# Sampled width of a Gaussian-beam counter: 30 nm silica in ultrapure water

## Problem

A partial-view particle counter sends a laser beam through a flow cell and counts the light pulses from particles that cross the beam. The beam covers a part of the flow, so converting counts to a concentration requires the volume of water in which a particle of a given size is counted.

The water flows along $x$, the beam runs along $z$, and $y$ is the offset of a particle's path from the beam axis. The cell has a square cross-section of side $b$ in the $y$–$z$ plane, and the beam passes through its middle. The detector views a length $L$ of the beam.

All values in the table are assumed parameters of a model system. "Silica" and "water" below mean the model media with these refractive indices, and the results are those of the model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Vacuum wavelength | $\lambda$ | 532 nm |
| Beam radius at $1/e^2$ of the axial intensity | $w$ | 20 µm |
| Viewed length of the beam | $L$ | 0.2 mm |
| Side of the cell | $b$ | 1 mm |
| Total flow | $Q$ | 1 mL/s |
| Refractive index of the water | $n_w$ | 1.33 |
| Refractive index of the silica | $n_s$ | 1.46 |
| Refractive index of the calibration spheres | $n_c$ | 1.6 |
| Calibration diameter just detected on the axis | $d_c$ | 20 nm |

The following premises define the counter.

1. The particles are non-absorbing spheres that follow the Rayleigh scattering law. This law is the limit of a sphere much smaller than the wavelength, and the model adopts it for all diameters.
2. The beam is Gaussian, with the same radius over the viewed length.
3. The particles are distributed uniformly and independently in the water. They move on straight lines with one common speed $v=Q/b^2$ and cross the beam one at a time.
4. The detector collects light with the same efficiency from all points of the viewed length, at any offset, and collects none from outside that length.
5. The signal is free of noise and follows the scattered power without delay. A particle is counted when its pulse reaches a fixed threshold.

**Tasks**

- **(a)** Find the silica diameter $d_{\min}$ that is just detected on the beam axis.
- **(b)** Derive the width $W(d)$ within which particles of diameter $d$ are counted, and evaluate it for $d$ = 30 nm.
- **(c)** Water carrying silica spheres of this single size gives $N$ = 200 counts in $t$ = 3600 s. Find the concentration, and compare it with the value obtained by taking $2w$ as the width.
- **(d)** Find the median size that the counter assigns to these particles, and the share of counts assigned a size of at least 28 nm.
- **(e)** The laser power falls to a fraction $p$ = 0.8 of its initial value. Find the change in count rate.
- **(f)** At the initial power, a second sample gives the same count in the same time. Its silica has a cumulative concentration proportional to $d^{-\beta}$, with an assumed exponent $\beta$ = 3. Find the concentration of particles of 30 nm and larger.

## Solution

### (a) The smallest detected silica sphere

A beam of power $P$ has the intensity

$$I(x,y)=I_0\exp\left[-\frac{2(x^2+y^2)}{w^2}\right],\qquad I_0=\frac{2P}{\pi w^2}, \tag{1}$$

where $I_0$ follows from setting the integral of $I$ over the $x$–$y$ plane equal to $P$.

The Rayleigh cross-section of a sphere of diameter $d$ and index $n$ is

$$\sigma=\frac{8\pi}{3}k^4\left(\frac d2\right)^6K^2=\frac{2\pi^5}{3}\,\frac{n_w^4}{\lambda^4}\,K^2d^6,\qquad K=\frac{n^2-n_w^2}{n^2+2n_w^2}, \tag{2}$$

with $k=2\pi n_w/\lambda$ the wavenumber in the water. The contrast factor is $K_s$ = 0.0640 for the silica and $K_c$ = 0.130 for the calibration spheres.

In the Rayleigh limit the angular pattern of the scattered light is independent of size and index. The detector signal is therefore $S=G\sigma I$, with one constant $G$ for both kinds of sphere. The calibration sphere, of cross-section $\sigma_c$, just reaches the threshold on the axis, so

$$S_{\mathrm{th}}=G\sigma_cI_0. \tag{3}$$

A silica sphere just reaches this threshold on the axis when its cross-section equals $\sigma_c$. By Eq. (2) this requires $K_s^2d_{\min}^6=K_c^2d_c^6$, or

$$d_{\min}=d_c\left(\frac{K_c}{K_s}\right)^{1/3}. \tag{4}$$

With the data,

$d_{\min}$ = 20 nm × (2.028)$^{1/3}$ = **25.32 nm**.

The power, the wavelength and the constant $G$ have cancelled. The silica limit lies above the calibration diameter because the silica has the smaller contrast factor.

### (b) The sampled width

A particle at offset $y$ sees the highest intensity as it passes $x=0$. Its pulse height is

$$S_{\mathrm{peak}}(d,y)=G\sigma I_0\,e^{-2y^2/w^2}.$$

Dividing by Eq. (3) and using $\sigma\propto d^6$ gives

$$\frac{S_{\mathrm{peak}}}{S_{\mathrm{th}}}=M\,e^{-2y^2/w^2},\qquad M=\frac{\sigma}{\sigma_c}=\left(\frac{d}{d_{\min}}\right)^6. \tag{5}$$

The margin $M$ is the pulse height on the axis in units of the threshold. The particle is counted when the ratio in Eq. (5) is at least 1. Taking logarithms turns this condition into

$$\frac{2y^2}{w^2}\le\ln M=6\ln\frac{d}{d_{\min}}.$$

For $d<d_{\min}$ no offset satisfies it, and $W=0$. For $d\ge d_{\min}$ the counted offsets fill the strip $|y|\le w\sqrt{3\ln(d/d_{\min})}$. The strip extends to both sides of the axis, so its full width is

$$\boxed{W(d)=w\sqrt{2\ln M}=w\sqrt{12\ln\frac{d}{d_{\min}}}} \tag{6}$$

This result holds under premises 1 to 5, provided that the strip fits inside the cell, $W\le b$.

For the 30 nm sphere, Eq. (2) gives $\sigma$ = 0.0238 nm², against $\sigma_c$ = 0.00858 nm². The margin is $M$ = 2.77, and $\ln(d/d_{\min})$ = 0.1698. The width is

$W$ = 20 µm × (12 × 0.1698)$^{1/2}$ = **28.5 µm**.

Equation (6) equals the beam diameter $2w$ when $\ln(d/d_{\min})=1/3$, which is at $d$ = 35.3 nm. Smaller particles are counted in a strip narrower than the beam diameter, and larger particles in a wider one.

Each curve of pulse height against offset crosses the threshold at two points, and the distance between them is the sampled width $W$. The figure shows Eq. (5) at $w$ = 20 µm for silica spheres of 26, 30 and 35.3 nm, with vertical lines at the edges of the strip for the 30 nm sphere. The smallest sphere barely exceeds the threshold and is counted over only 11.3 µm, whereas the largest is counted out to $y=\pm w$.

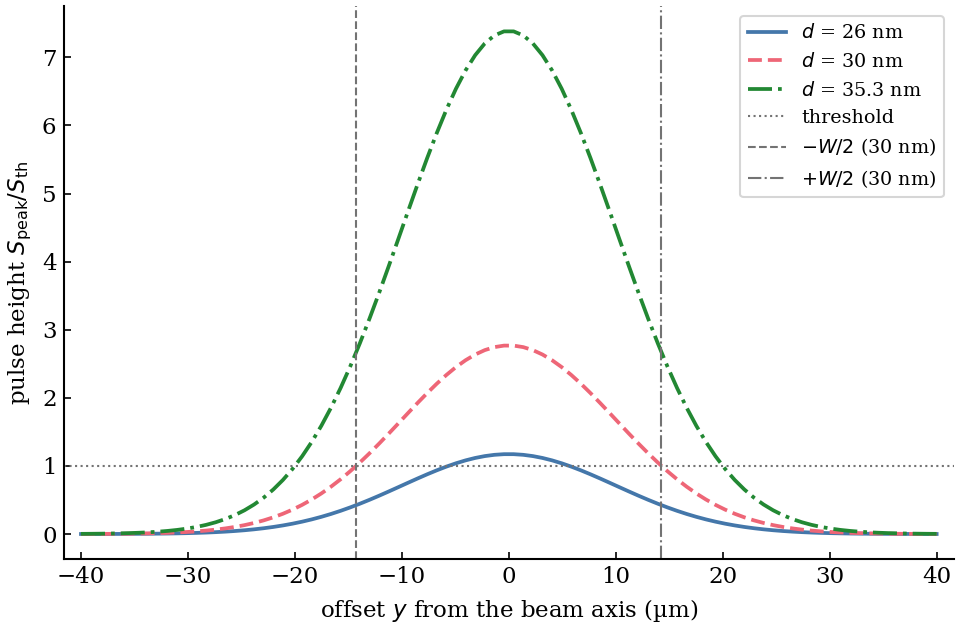

### (c) Sampled flow and concentration

The strip and the viewed length form a window of area $WL$ perpendicular to the flow. The flow $q$ through this window and its share $\eta$ of the total flow are

$$q=vLW,\qquad \eta=\frac{q}{Q}=\frac{LW}{b^2}. \tag{7}$$

Because the particles are distributed uniformly, $\eta$ is also the probability that a particle of diameter $d$ passing through the cell is counted. With the data,

$v$ = 1 mL/s ÷ (1 mm)² = 1 m/s,

$q$ = 1 m/s × 0.2 mm × 28.5 µm = 5.71 µL/s,

and $\eta$ = 0.571 %. Equations (5) to (7) give the following values for a range of silica diameters.

| $d$ (nm) | $M$ | $W$ (µm) | $q$ (µL/s) | $\eta$ (%) |
|---|---|---|---|---|
| 26 | 1.17 | 11.3 | 2.26 | 0.226 |
| 30 | 2.77 | 28.5 | 5.71 | 0.571 |
| 40 | 15.6 | 46.9 | 9.37 | 0.937 |
| 60 | 177 | 64.4 | 12.9 | 1.29 |

At a number concentration $C$, particles pass through the window at the mean rate $Cq$. The expected count in a time $t$ is $Cqt$, so the estimate of the concentration is

$$C=\frac{N}{qt}=\frac{N}{vLWt}. \tag{8}$$

The sampled volume is $qt$ = 5.71 µL/s × 3600 s = 20.6 mL, and

$C$ = 200 ÷ 20.6 mL = **9.73 per mL**.

Independent arrivals follow Poisson statistics, so the standard uncertainty of the count is estimated as $\sqrt N$. This corresponds to 7.1 % of the result, or 0.69 per mL.

Taking $2w$ as the width gives a volume of 28.8 mL and a concentration of 6.94 per mL. This value is too low by 28.6 %, since it differs from Eq. (8) by the factor $W/(2w)$. The bias exceeds the counting uncertainty, and longer counting does not reduce it because the factor does not contain $t$.

### (d) The size assigned to a pulse

Define the apparent diameter $d_a$ as that of the silica sphere which would give the observed pulse on the axis. Equation (5) gives $d_a^6=d^6e^{-2y^2/w^2}$, so

$$d_a=d\,\exp\left(-\frac{y^2}{3w^2}\right). \tag{9}$$

The apparent diameter falls from $d$ on the axis to $d_{\min}$ at the edge of the strip. Among the counted particles, $|y|$ is uniform between 0 and $W/2$ and has the median $W/4$. Since $d_a$ decreases monotonically with $|y|$, its median follows from inserting $y^2=W^2/16=\tfrac34w^2\ln(d/d_{\min})$ into Eq. (9):

$$d_{a,\mathrm{med}}=d^{3/4}\,d_{\min}^{1/4}. \tag{10}$$

For the 30 nm spheres the median apparent diameter is **28.8 nm**.

A size channel with lower edge $d_1$ acts as a second threshold, so its strip follows from Eq. (6) with $d_1$ in place of $d_{\min}$. The share of all counts that reach this channel is the ratio of the two widths:

$$f=\sqrt{\frac{\ln(d/d_1)}{\ln(d/d_{\min})}},\qquad d_{\min}\le d_1\le d. \tag{11}$$

For $d_1$ = 28 nm the share is **63.7 %**. It tends to zero as $d_1$ approaches the true diameter, because the strip of that channel then shrinks to the beam axis.

### (e) Loss of laser power

The threshold stays fixed while every pulse is multiplied by $p$. The margin becomes $pM$, and Eqs. (5) and (6) give

$$d_{\min}'=d_{\min}\,p^{-1/6},\qquad W'=\sqrt{W^2+2w^2\ln p}, \tag{12}$$

where the second formula holds for $pM\ge1$. At $p$ = 0.8 the detection limit rises to 26.3 nm, and the width for the 30 nm spheres falls to 25.2 µm. The count rate is proportional to the width, so it drops by **11.6 %**.

Differentiating $W^2=2w^2\ln M$ with $M\propto P$ gives the sensitivity to a small change of power:

$$\frac{\partial\ln W}{\partial\ln P}=\frac{w^2}{W^2}=\frac{1}{12\ln(d/d_{\min})}. \tag{13}$$

It equals 0.491 for the 30 nm spheres at the initial power, and it grows without bound as $d$ approaches $d_{\min}$. The same loss of power lowers the count rate of the 60 nm spheres by 2.2 %, whereas the 26 nm spheres fall below the new limit and are no longer counted. The 30 nm spheres cease to be counted at $p=1/M$ = 0.361.

### (f) A distribution of sizes

Let $C_>(d)$ be the concentration of particles of diameter $d$ and larger, with

$$C_>(d)=C_>(d_{\min})\left(\frac{d}{d_{\min}}\right)^{-\beta},\qquad d\ge d_{\min},\quad\beta>0. \tag{14}$$

By Eq. (5), the smallest diameter counted at offset $y$ is $d_{\min}\exp[y^2/(3w^2)]$. The concentration of particles that are counted at this offset is therefore $C_>(d_{\min})\exp[-\beta y^2/(3w^2)]$.

For this part the cell walls are taken to be infinitely far from the axis in $y$. Adding up all offsets then gives the mean count rate as a Gaussian integral:

$$\dot N=vL\,C_>(d_{\min})\int_{-\infty}^{\infty}e^{-\beta y^2/(3w^2)}\,\mathrm{d}y=vL\,C_>(d_{\min})\,\overline W,$$

$$\overline W=w\sqrt{\frac{3\pi}{\beta}}. \tag{15}$$

The same rate results from summing over offsets first and over sizes second, so $\overline W$ is the mean of Eq. (6) over all particles larger than $d_{\min}$.

For $\beta$ = 3 the mean width is 35.4 µm. The corresponding volume is

$vL\overline Wt$ = 1 m/s × 0.2 mm × 35.4 µm × 3600 s = 25.5 mL,

so that $C_>(d_{\min})$ = 200 ÷ 25.5 mL = 7.84 per mL. Equation (14) converts this to the concentration at 30 nm and larger:

$C_>(d)$ = 7.84 per mL × 0.601 = **4.71 per mL**.

The same 200 counts thus mean 9.73 per mL if all particles measure 30 nm, and 4.71 per mL at that size and above if the sizes follow the assumed power law. Because the sampled width depends on diameter, converting a total count to a concentration requires the size distribution as well as the threshold and the geometry of the counter.